# Swapping the heater and the thermometer

Fresh plots from the heat-path model of a power transistor: four thermal resistances in a row, from the junction, where the device makes its heat, out to ambient. The parameters are round model values, and the nodes are points in the equivalent circuit, not identified layers of the device. Each panel has 1 W going in at a different node, after everything has settled.

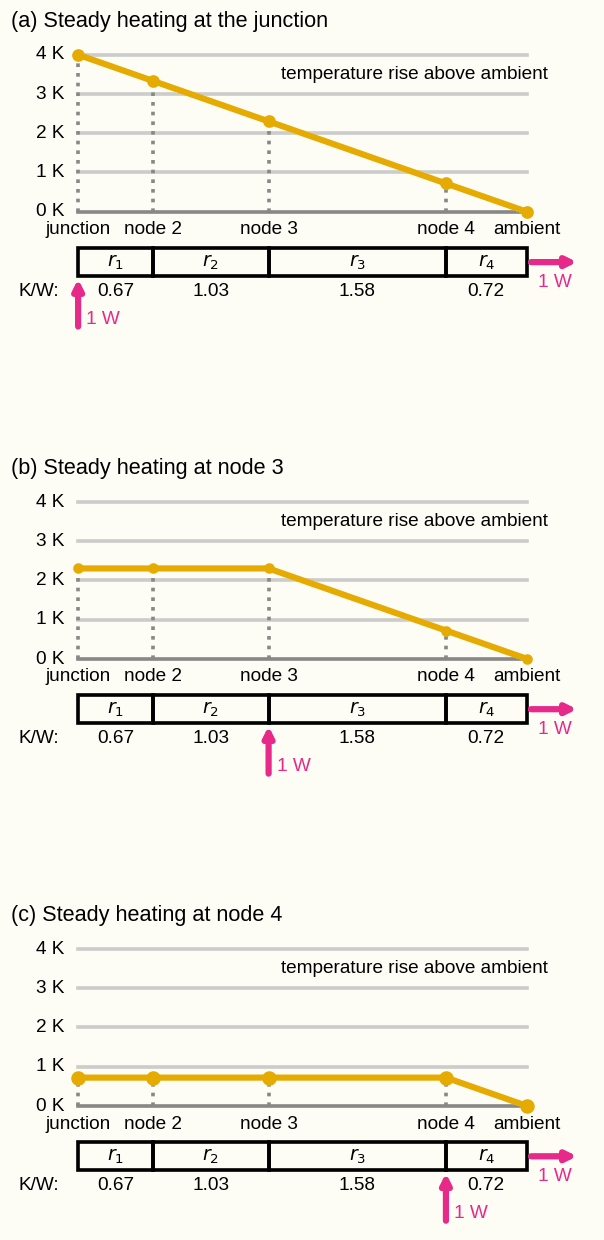

The yellow lines in (a) and (b) have quite different shapes, but two of their dots seem to belong together. In (a), I heat the junction and read the dot above node 3. In (b), I heat node 3 and read the dot above the junction. Holding a ruler against the kelvin scale, I get the same height both times.

Why should those agree? In (a), the watt crosses all four resistances, but node 3 is warmer than ambient only by the drops still ahead of it, across $r_3$ and $r_4$. In (b), the watt enters at node 3 and leaves to the right. Nothing flows through $r_1$ or $r_2$, so there is no drop across them, and the junction floats at node 3's temperature. That is the flat part of the line. Either way, the reading is the power times the resistance that *both* routes to ambient share.

If that's right, the junction needn't be involved at all. Heater at node 3, thermometer at node 4: the shared part is $r_4$ alone. Swap them, and it is still $r_4$. So the node 4 dot in (b) should match the node 3 dot in (c), at

$$1\ \text{W}\times0.72\ \text{K/W}=0.72\ \text{K}.$$

Both sit a little below the 1 K line, as they should.

Now something more useful. There is no panel for heating at node 2. How warm would the junction get? The shared route is $r_2+r_3+r_4$, so

$$1\ \text{W}\times(1.03+1.58+0.72)\ \text{K/W}=3.33\ \text{K}.$$

I already have that number: it is the height of the node 2 dot in (a).

So the line in (a) can be read in two ways. It was calculated as the temperature at each node with the heater at the junction. Its dots also tell me how much the *junction* would warm if the same watt were put in at each of those nodes instead. One run with a fixed heater and a thermometer at every node replaces a whole series with a fixed thermometer and a travelling heater.